# Can the NDDO gradient skip the derivatives of the rotation matrices?

In NDDO methods the two-centre integrals are evaluated in a frame along the bond and then rotated into the laboratory frame. Rotations do not change the energy, so can I just differentiate the bond-frame integrals with respect to distance? For H₂ this reproduces my finite-difference force and harmonic frequency. And why is there no energy-weighted density term?

---

**Answer**

No. The derivatives of the rotation matrices give non-central forces, which vanish for isolated H₂ but appear for H₂ with p functions in an electric field. I first follow your shortcut to a **wrong** result, then mend it.

### Conventions and model

Use atomic units and real orbitals. NDDO (neglect of diatomic differential overlap) treats the basis as orthonormal and keeps $(\mu\nu|\lambda\sigma)$ when $\mu,\nu$ share an atom and $\lambda,\sigma$ share an atom. With occupied coefficients $C$ and density $P=2CC^T$, the closed-shell energy is

$$E=\sum_{\mu\nu}P_{\mu\nu}H_{\mu\nu}+\tfrac12\sum_{\mu\nu\lambda\sigma}\Gamma_{\mu\nu\lambda\sigma}(\mu\nu|\lambda\sigma)+E_{\rm core},\tag{1}$$

where $\Gamma_{\mu\nu\lambda\sigma}=P_{\mu\nu}P_{\lambda\sigma}-\tfrac12P_{\mu\lambda}P_{\nu\sigma}$.

For a pair of atoms write $\mathbf r=\mathbf R_B-\mathbf R_A=R\,\mathbf n$. The bond-frame block $h(R)$ becomes $H^{AB}=T(\mathbf n)\,h(R)\,T(\mathbf n)^T$, where $T$ leaves s functions alone and rotates p functions.

MNDO hydrogen has a single s function, so $T=1$ and nothing can be forgotten. Take instead a model H₂ with one s and three p functions per atom:

- The one-centre energies are $0$ for s and $\Delta$ for p.
- The integrals $(\mu\mu|\lambda\lambda)$ equal $\gamma_0$ on one atom and $\gamma=(R^2+\gamma_0^{-2})^{-1/2}$ between atoms. Other two-electron integrals are zero.
- The other core adds $-\gamma$ to each diagonal element. The cores repel with $\gamma+V$, where $V=V_0e^{-2R/a}$.
- The nonzero resonance integrals are $H_{s_As_B}=-t$ and $H_{s_Ap_{Bk}}=-H_{p_{Ak}s_B}=b\,n_k$, with $t=t_0e^{-R/a}$, $b=b_0e^{-R/a}$ and $k=x,y,z$.
- A uniform field $\mathbf F$ adds $\mathbf F\cdot\mathbf R_A$ to the diagonal of atom $A$ and $dF_k$ to its $s$–$p_k$ elements, likewise for $B$. It adds $-\mathbf F\cdot(\mathbf R_A+\mathbf R_B)$ to $E_{\rm core}$.

The assumed parameters are $\Delta$ = 0.8, $\gamma_0$ = 0.5, $t_0$ = 0.6, $b_0$ = 0.4, $V_0$ = 2, $a$ = 1.5 and $d$ = 0.8, so all numerical results are the model's. Each atom has mass 1.008 amu, the reduced mass is $m$, and the field, when on, is $F$ = 0.01.

Let $w$ be the net charge on $B$, $N_p$ the total p population, and $G_k=P_{s_Ap_{Bk}}-P_{p_{Ak}s_B}$. For two electrons, (1) becomes

$$E=\Delta N_p-2tP_{s_As_B}+2b\,\mathbf n\cdot\mathbf G+\tfrac12(\gamma_0-\gamma)(1+w^2)+V-\mathbf D\cdot\mathbf F.\tag{2}$$

The dipole is $\mathbf D=w\mathbf r+\mathbf D^{\rm at}$, with atomic part $D^{\rm at}_k=-2d\,(P_{s_Ap_{Ak}}+P_{s_Bp_{Bk}})$.

### The wrong attempt

The energy is stationary in the orbitals, so freeze $P$. "Rotations do not change the energy", so freeze $T$ too. For a nuclear coordinate $x$, with primes denoting $d/dR$,

$$\frac{\partial H^{AB}}{\partial x}=T\,h'\,T^T\,\frac{\partial R}{\partial x}.\qquad\textbf{(wrong)}\tag{W1}$$

In (2) this treats $\mathbf n$ as constant in $2b\,\mathbf n\cdot\mathbf G$. The force on $B$, opposite to that on $A$, comes out as

$$\mathbf f_{\rm wrong}=-K\mathbf n+w\mathbf F,\tag{W2}$$

$$K=-2t'P_{s_As_B}+2b'\,\mathbf n\cdot\mathbf G-\tfrac12\gamma'(1+w^2)+V'.$$

Let $\theta$ be the angle from the field to the bond. To first order in $F$ the charge dipole is $wR=\alpha_qF\cos\theta$, which defines $\alpha_q$. The torque towards larger $\theta$ is then $-wRF\sin\theta=-\tfrac12\alpha_qF^2\sin2\theta$. Small oscillations about $\theta=0$ (librations), at the field-free bond length $R_e$, get the harmonic frequency

$$\omega_{\rm wrong}=F\sqrt{\frac{\alpha_q}{mR_e^2}}.\tag{W3}$$

This gives the wrong wavenumber 90.1 cm⁻¹.

### The symptom

The self-consistent (SCF) energy is unchanged when nuclei and field turn together, and $\partial E/\partial\mathbf F=-\mathbf D$. The forces must therefore satisfy

$$\mathbf r\times\mathbf f=\mathbf D\times\mathbf F.\tag{3}$$

But (W2) gives $w\,\mathbf r\times\mathbf F$: the torque $\mathbf D^{\rm at}\times\mathbf F$ on the atomic dipoles is missing.

A finite difference across the bond shows it too. At $R=R_e$ and $\theta=\pi/4$, central differences of reconverged energies at $\theta\pm$0.002 rad give a transverse force $-R^{-1}\partial E/\partial\theta$ of −9.77 × 10⁻⁵ hartree/bohr, whereas (W2) gives −1.07 × 10⁻⁴.

### The faulty line

It is (W1). The field-free energy is invariant when the nuclei and the orbitals rotate together. Freezing $P$ fixes the orbitals along the laboratory axes, so a sideways step of $B$ turns the bond against them. That changes $T$, and with it the integrals.

### The mended derivation

Assume a converged closed-shell solution that varies smoothly with $x$. It makes $E-2\,\mathrm{tr}[\Lambda(C^TC-1)]$ stationary, where $\Lambda$ holds the Lagrange multipliers, so the terms in $dC/dx$ cancel. The constraint contains no nuclear coordinate, leaving

$$\boxed{\frac{dE}{dx}=\sum_{\mu\nu}P_{\mu\nu}\frac{\partial H_{\mu\nu}}{\partial x}+\tfrac12\sum_{\mu\nu\lambda\sigma}\Gamma_{\mu\nu\lambda\sigma}\frac{\partial(\mu\nu|\lambda\sigma)}{\partial x}+\frac{\partial E_{\rm core}}{\partial x}}\tag{4}$$

A constraint $C^TSC=1$ with overlap matrix $S$ would add $-2\,\mathrm{tr}[C\Lambda C^T\,\partial S/\partial x]$. This is the energy-weighted density term, and the unit metric removes it. The overlaps inside MNDO's resonance integrals are differentiated as part of $H$.

In MNDO each geometry-dependent term belongs to one pair of atoms. Once $P$ is known, the gradient for $N$ atoms is a sum of $N(N-1)/2$ pair terms and costs order $N^2$.

Now differentiate $T$ as well. Bond-frame integrals are axially symmetric, so the frame may be carried along without twisting about the bond. Then $\partial T/\partial x=\Omega T$, where $\Omega$ vanishes on s functions and acts on p functions as

$$\Omega=\frac{\partial\mathbf n}{\partial x}\mathbf n^T-\mathbf n\frac{\partial\mathbf n^T}{\partial x},\qquad\frac{\partial n_j}{\partial r_k}=\frac{\delta_{jk}-n_jn_k}{R}.$$

Since $\Omega^T=-\Omega$, the replacement for (W1) is

$$\frac{\partial H^{AB}}{\partial x}=T\,h'\,T^T\,\frac{\partial R}{\partial x}+\Omega H^{AB}-H^{AB}\Omega.\tag{5}$$

Electron–core attraction blocks gain the same commutator, and each two-centre two-electron integral gains one $\Omega$ term for each of its four indices. For the model,

$$\mathbf f=-K\mathbf n+w\mathbf F-\frac{2b}{R}\left[\mathbf G-\mathbf n\,(\mathbf n\cdot\mathbf G)\right].\tag{6}$$

The new term is perpendicular to the bond and supplies the torque missing from (3).

### The size of the error

**Without a field.** By (3) the force is central, so the new term vanishes at every $R$. This is why your check passed.

With p functions along $\mathbf n$, the occupied orbital is a combination $\mathbf c=(u,v)^T$ of $(s_A+s_B)/\sqrt2$ and $(p_A-p_B)/\sqrt2$. It is the normalised lower eigenvector of $\begin{pmatrix}-t&-b\\-b&\Delta\end{pmatrix}$, giving

$$\varepsilon=\tfrac12(\Delta-t)-\sqrt{\tfrac14(\Delta+t)^2+b^2},\qquad E_0=2\varepsilon+\tfrac12(\gamma_0-\gamma)+V.$$

The minimum lies at $R_e$ = 1.38 bohr, and the stretching frequency is $\sqrt{E_0''(R_e)/m}$.

**With a field.** A parallel field mixes in $(s_A-s_B)/\sqrt2$ and $(p_A+p_B)/\sqrt2$ with small amplitudes $\mathbf y$. Then $w=2\mathbf c^T\mathbf y$, and to second order (2) changes by $2\mathbf y^TM\mathbf y-4F\mathbf z^T\mathbf y$, where

$$M=\begin{pmatrix}t-\varepsilon&b\\b&\Delta-\varepsilon\end{pmatrix}+(\gamma_0-\gamma)\,\mathbf c\mathbf c^T,\qquad\mathbf z=\frac R2\begin{pmatrix}u\\v\end{pmatrix}-d\begin{pmatrix}v\\u\end{pmatrix}.$$

The minimum is at $\mathbf y=FM^{-1}\mathbf z$. A perpendicular field couples the orbital to a transverse p combination, with matrix element $Fdu$ across the gap $\Delta-\varepsilon$. The polarisabilities are therefore

$$\alpha_\parallel=4\mathbf z^TM^{-1}\mathbf z,\qquad\alpha_q=2R\,\mathbf c^TM^{-1}\mathbf z,\qquad\alpha_\perp=\frac{4d^2u^2}{\Delta-\varepsilon}.$$

At $R_e$ they are 5.06, 2.97 and 2.36, respectively. By (3) the torque is $-\tfrac12(\alpha_\parallel-\alpha_\perp)F^2\sin2\theta$, so to leading order in $F$

$$\omega=F\sqrt{\frac{\alpha_\parallel-\alpha_\perp}{mR_e^2}},\qquad\frac{\omega_{\rm wrong}}{\omega}=\sqrt{\frac{\alpha_q}{\alpha_\parallel-\alpha_\perp}}.$$

| Quantity (forces on $B$ in hartree/bohr) | Wrong | Mended |
|---|---|---|
| No field: radial force at 1.6 bohr | −0.0506 | −0.0506 |
| No field: stretching wavenumber, cm⁻¹ | 3910 | 3910 |
| Field, $R_e$, $\theta=\pi/4$: radial force | 1.74 × 10⁻⁴ | 1.74 × 10⁻⁴ |
| Field, $R_e$, $\theta=\pi/4$: transverse force | −1.07 × 10⁻⁴ | −9.77 × 10⁻⁵ |
| Field: librational wavenumber, cm⁻¹ | 90.1 | 86.0 |

The shortcut leaves the radial force and the field-free stretching frequency untouched. In the field it overestimates the magnitude of the transverse force by 9.7% and the librational frequency by 4.8%.

The gap between the wrong and mended curves is widest at $\theta=\pi/4$, where the finite difference falls on the mended one. The curves show the transverse force on $B$ to leading order in the field, at $R_e$ = 1.38 bohr and $F$ = 0.01, together with the rotation term that the shortcut omits. That term varies as $\sin2\theta$, so a test with the bond parallel or perpendicular to the field would also miss the error.

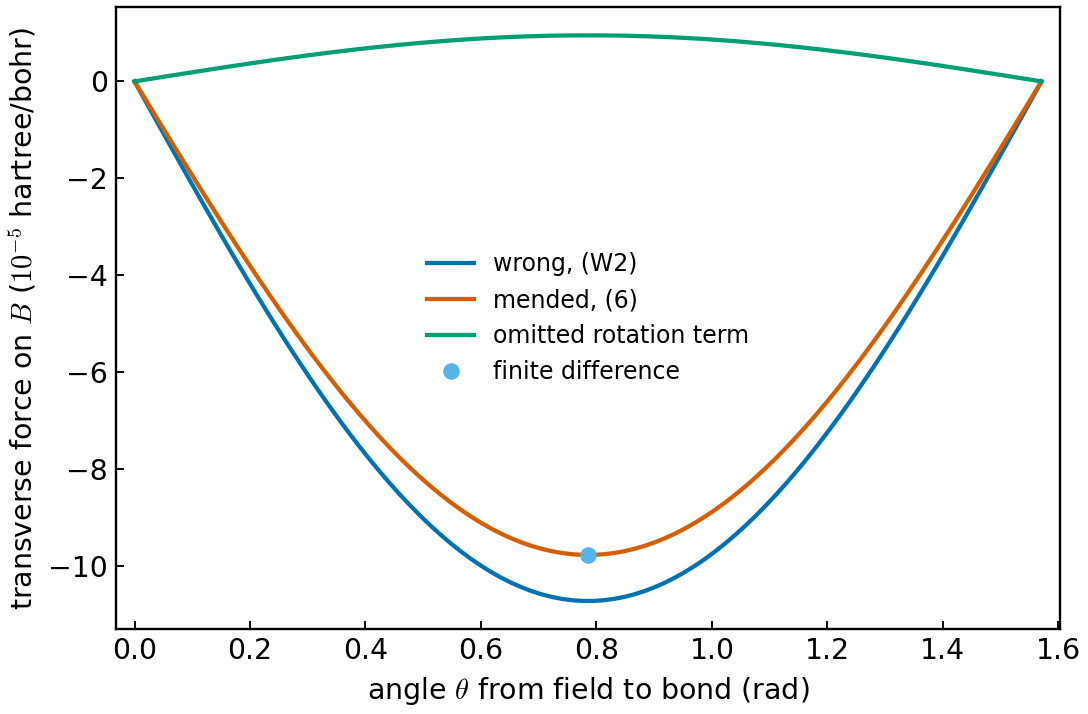

